\section{Sutherland potential and the van der Waals constants}

\subsection{Premises and conventions}

Identical classical molecules in a volume $V$ at temperature $T$ interact through pairwise additive, central forces. Internal states do not depend on the positions of other molecules. Write $\beta=1/kT$, $\rho=\langle N\rangle/V$, and let $P$ be the pressure. The pair potential is
\begin{equation}
u(r)=\begin{cases}+\infty, & r<\sigma,\\ -\varepsilon(\sigma/r)^m, & r\ge\sigma,\end{cases}
\qquad \varepsilon>0,\quad m>3 .
\label{eq:u}
\end{equation}
Further abbreviations are
\begin{equation}
x=\frac{\varepsilon}{kT},\qquad b_0=\frac{2\pi\sigma^3}{3},\qquad f(r)=e^{-\beta u(r)}-1 .
\end{equation}
The virial coefficients $B_n$ are defined by
\begin{equation}
\beta P=\rho+B_2\rho^2+B_3\rho^3+\cdots .
\label{eq:virial}
\end{equation}

\textbf{Integrability.} Inside the core $f=-1$. Outside, put $y=(\sigma/r)^m\in(0,1]$. Convexity of $e^{xy}$ in $y$ gives
\begin{equation}
0\le f(r)=e^{xy}-1\le (e^x-1)\left(\frac{\sigma}{r}\right)^m ,\qquad r\ge\sigma .
\label{eq:bound}
\end{equation}
Since $m>3$, $\int|f|\,d^3r$ is finite.

\textbf{Stability.} Around any molecule, the number of others at distances between $k\sigma$ and $(k+1)\sigma$ is at most $Ck^2$ with a fixed $C$, because the cores cannot overlap. Each contributes at least $-\varepsilon k^{-m}$. The sum $\sum_k k^{2-m}$ converges, so the total energy is bounded below by a constant times $-N$. For a stable potential with integrable $f$, the Penrose--Ruelle theorem gives a positive radius of convergence for the activity series. The limit $V\to\infty$ may then be taken coefficient by coefficient at small activity.

\subsection{From the grand partition function to $B_2$ and $B_3$}

Let $z$ be the activity, which absorbs the momentum and internal factors and is normalised so that $z/\rho\to1$ as $\rho\to0$. With configuration integrals $Z_N=\int e^{-\beta U_N}d^{3N}r$,
\begin{equation}
\Xi=1+zZ_1+\frac{z^2}{2}Z_2+\frac{z^3}{6}Z_3+\cdots,\qquad Z_1=V .
\end{equation}
Expand the logarithm and use $\beta P=V^{-1}\ln\Xi$ in the limit of large $V$:
\begin{equation}
\beta P=z+c_2z^2+c_3z^3+\cdots,
\label{eq:pz}
\end{equation}
\begin{equation}
c_2=\frac1V\left(\frac{Z_2}{2}-\frac{V^2}{2}\right),\qquad c_3=\frac1V\left(\frac{Z_3}{6}-\frac{VZ_2}{2}+\frac{V^3}{3}\right).
\end{equation}
Insert $e^{-\beta u_{ij}}=1+f_{ij}$ and define
\begin{equation}
F=\int f(r)\,d^3r,\qquad J=\iint f_{12}f_{13}f_{23}\,d^3r_{12}\,d^3r_{13}.
\end{equation}
The terms with no bond cancel in $c_2$. In $c_3$ the terms with no bond and with one bond cancel. Three two-bond terms, each $VF^2$, and one triangle $VJ$ remain:
\begin{equation}
c_2=\frac F2,\qquad c_3=\frac{F^2}{2}+\frac J6 .
\label{eq:c}
\end{equation}

The density is $\rho=z\,\partial(\beta P)/\partial z=z+2c_2z^2+3c_3z^3+\cdots$. Inversion gives
\begin{equation}
z=\rho-2c_2\rho^2+(8c_2^2-3c_3)\rho^3+\cdots .
\end{equation}
Substitute this into \eqref{eq:pz}:
\begin{equation}
\beta P=\rho-c_2\rho^2+(4c_2^2-2c_3)\rho^3+\cdots .
\end{equation}
Comparison with \eqref{eq:virial} and use of \eqref{eq:c} yield
\begin{equation}
B_2=-\frac F2=-2\pi\int_0^\infty f(r)r^2dr,\qquad B_3=-\frac J3 .
\label{eq:b23}
\end{equation}

\subsection{The second coefficient as a series}

Split the integral for $B_2$ at $r=\sigma$. The core contributes $2\pi\int_0^\sigma r^2dr=b_0$, hence
\begin{equation}
B_2=b_0-2\pi\int_\sigma^\infty\left[e^{x(\sigma/r)^m}-1\right]r^2dr .
\end{equation}
Expand the exponential. Every term is nonnegative, so monotone convergence permits integration term by term. For $n\ge1$ one has $nm>3$ and
\begin{equation}
\int_\sigma^\infty\left(\frac{\sigma}{r}\right)^{nm}r^2dr=\frac{\sigma^3}{nm-3}.
\end{equation}
With $2\pi\sigma^3=3b_0$ the result is
\begin{equation}
\boxed{B_2=b_0\left[1-\sum_{n=1}^{\infty}\frac{3}{nm-3}\,\frac{1}{n!}\left(\frac{\varepsilon}{kT}\right)^n\right]}
\label{eq:series}
\end{equation}
The factor $1/n!$ makes the series converge at every $T>0$.

\subsection{First order: the constants $a$ and $b$}

Keep the term $n=1$:
\begin{equation}
B_2^{(1)}=b-\frac{a}{kT},\qquad b=b_0,\qquad a=\frac{3b_0\varepsilon}{m-3}.
\label{eq:ab}
\end{equation}
Equivalently, $a=-2\pi\int_\sigma^\infty u(r)r^2dr$: the constant $a$ is half the negative volume integral of the tail. The constant $b$ is four times the volume $\pi\sigma^3/6$ of one core.

\textbf{Error of the truncation.} For $n\ge2$, $\frac{3}{nm-3}\le\frac{3/2}{m-3/2}$. Therefore
\begin{equation}
0<B_2^{(1)}-B_2\le\frac{3b_0/2}{m-3/2}\left(e^x-1-x\right).
\label{eq:err}
\end{equation}
For $x\to0$ the error is of order $x^2$, and the truncated coefficient lies above the full one at every finite temperature.

\subsection{Closure to the van der Waals equation}

Through second order in density, \eqref{eq:ab} gives
\begin{equation}
P\simeq\rho kT(1+b\rho)-a\rho^2 .
\end{equation}
Now replace $1+b\rho$ by $1/(1-b\rho)$. The two agree through first order in $\rho$. The replacement is a closure, an added assumption about all higher orders, and does not follow from \eqref{eq:u}. It produces
\begin{equation}
\boxed{P=\frac{\rho kT}{1-b\rho}-a\rho^2,\qquad 0<b\rho<1}
\label{eq:vdw}
\end{equation}
The geometric series gives the virial coefficients of this equation:
\begin{equation}
B_2^{\rm vdW}=b-\frac{a}{kT},\qquad B_n^{\rm vdW}=b^{\,n-1}\quad(n\ge3).
\label{eq:bn}
\end{equation}

\textbf{The closure tested on $B_3$.} Let $T\to\infty$ at fixed $\varepsilon$. Then $f\to0$ outside the core. For $x\le1$, \eqref{eq:bound} supplies a bound independent of $T$, so dominated convergence allows the limit inside $J$. What remains is the hard-sphere integral, with $f=-1$ for $r<\sigma$ and zero elsewhere.

Fix two of the molecules, separated by $r<\sigma$. The third must lie within $\sigma$ of both, in the overlap of two balls of radius $\sigma$. Two equal caps make up this overlap:
\begin{equation}
v(r)=2\int_{r/2}^{\sigma}\pi(\sigma^2-h^2)\,dh
=\frac{4\pi}{3}\left(\sigma^3-\frac{3\sigma^2r}{4}+\frac{r^3}{16}\right).
\end{equation}
The product of three factors $-1$ gives $J=-\int_0^\sigma4\pi r^2v(r)\,dr$. Hence
\begin{equation}
\lim_{T\to\infty}B_3=\frac13\int_0^\sigma4\pi r^2v(r)\,dr=\frac{5\pi^2\sigma^6}{18}=\frac58\,b_0^2 .
\end{equation}
Equation \eqref{eq:bn} has $b_0^2$ instead. The coefficients $b^{n-1}$ thus belong to the van der Waals equation and are not the higher coefficients of the Sutherland gas.

\subsection{Constants from the critical point}

The critical point of \eqref{eq:vdw} satisfies $\partial P/\partial\rho=0$ and $\partial^2P/\partial\rho^2=0$ at constant $T$:
\begin{equation}
\frac{kT}{(1-b\rho)^2}=2a\rho,\qquad \frac{2b\,kT}{(1-b\rho)^3}=2a .
\end{equation}
Divide the first equation by the second: $(1-b\rho)/(2b)=\rho$. So $\rho_c=1/(3b)$, and back-substitution gives
\begin{equation}
kT_c=\frac{8a}{27b},\qquad P_c=\frac{a}{27b^2}.
\label{eq:crit}
\end{equation}
Solve for the constants and pass to molar quantities, $\bar a=N_A^2a$, $\bar b=N_Ab$, $R=N_Ak$:
\begin{equation}
\bar a_c=\frac{27R^2T_c^2}{64P_c},\qquad \bar b_c=\frac{RT_c}{8P_c}.
\label{eq:fit}
\end{equation}
The subscript $c$ marks constants inferred from critical readings. They force \eqref{eq:vdw} through a chosen $T_c$ and $P_c$. The constants in \eqref{eq:ab} instead reproduce $B_2$ through first order in $x$. These are different conditions.

Insertion of \eqref{eq:ab} in \eqref{eq:crit} shows how far apart the conditions lie:
\begin{equation}
\left.\frac{\varepsilon}{kT}\right|_{T_c}=\frac{9(m-3)}{8}.
\label{eq:xc}
\end{equation}
For an assumed exponent $m=$ 6 this is 3.375. The first-order term in the bracket of \eqref{eq:series} then has this same magnitude, while the terms $n\ge2$ sum to magnitude 4.66. The omitted terms outweigh the retained one at the critical temperature that the truncated theory predicts.

\subsection{Illustration: a model gas in place of nitrogen}

A nitrogen purge gas is represented by a model of spherical molecules. The assumed parameters are $m=$ 6, $\sigma=$ 0.33 nm and $\varepsilon/k=$ 280 K. Made-up critical readings of 120 K and 3 MPa are given for the comparison. All results belong to this model and are not properties of nitrogen.

For this $m$, \eqref{eq:ab} reduces to $a=b_0\varepsilon$. The middle column below follows from \eqref{eq:ab} and \eqref{eq:crit}. In the last column, $\bar a$ and $\bar b$ follow from the given readings through \eqref{eq:fit}.

\begin{center}
\begin{tabular}{lcc}
Quantity & pair potential & critical readings\\
\hline
$\bar a$ in Pa\,m$^6$\,mol$^{-2}$ & 0.106 & 0.140\\
$\bar b$ in cm$^3$\,mol$^{-1}$ & 45.3 & 41.6\\
$T_c$ in K & 83.0 & 120\\
$P_c$ in MPa & 1.90 & 3
\end{tabular}
\end{center}

The ratios of pair-potential to critical-point constants are 0.754 for $\bar a$ and 1.09 for $\bar b$. The critical readings call for a larger attraction constant and a smaller excluded volume than the assumed potential supplies.

To match both readings within \eqref{eq:ab} and \eqref{eq:crit}, the potential would need $\varepsilon/k=$ 405 K and $\sigma=$ 0.321 nm. This is a fit of the truncated and closed equation, not of the full Sutherland gas.

At a given temperature of 400 K the original parameters have $x=$ 0.700. The molar second coefficients are:
\begin{itemize}
\item full series \eqref{eq:series}: 9.31 cm$^3$\,mol$^{-1}$;
\item first order \eqref{eq:ab}: 13.6 cm$^3$\,mol$^{-1}$;
\item critical-point constants, $\bar b_c-\bar a_c/RT$: −0.520 cm$^3$\,mol$^{-1}$.
\end{itemize}
The first two differ by 4.29 cm$^3$\,mol$^{-1}$, within the bound 4.74 cm$^3$\,mol$^{-1}$ from \eqref{eq:err}. The third differs from the second because the given readings, 120 K and 3 MPa, are not the critical values that the pair-potential constants give in \eqref{eq:crit}.

The plot below shows these three molar coefficients against temperature, with $m=$ 6, $\sigma=$ 0.33 nm, $\varepsilon/k=$ 280 K and the critical readings of 120 K and 3 MPa held fixed. The first-order curve lies above the full series throughout, and the gap widens on cooling. The curve from the critical-point constants crosses the full series: it lies above it at the cold end and below it at the hot end.

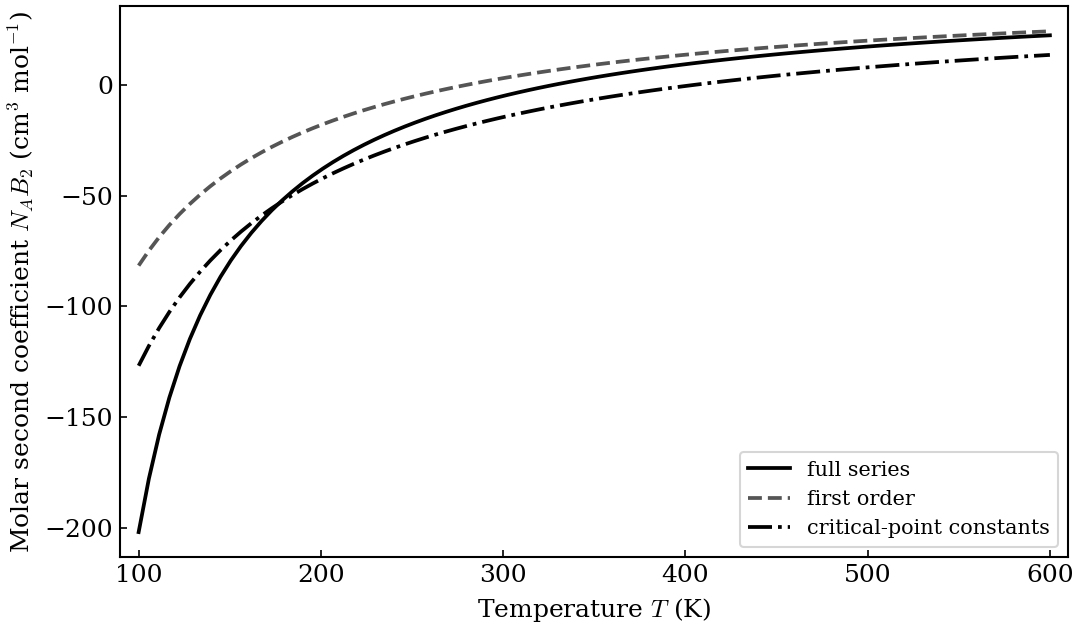

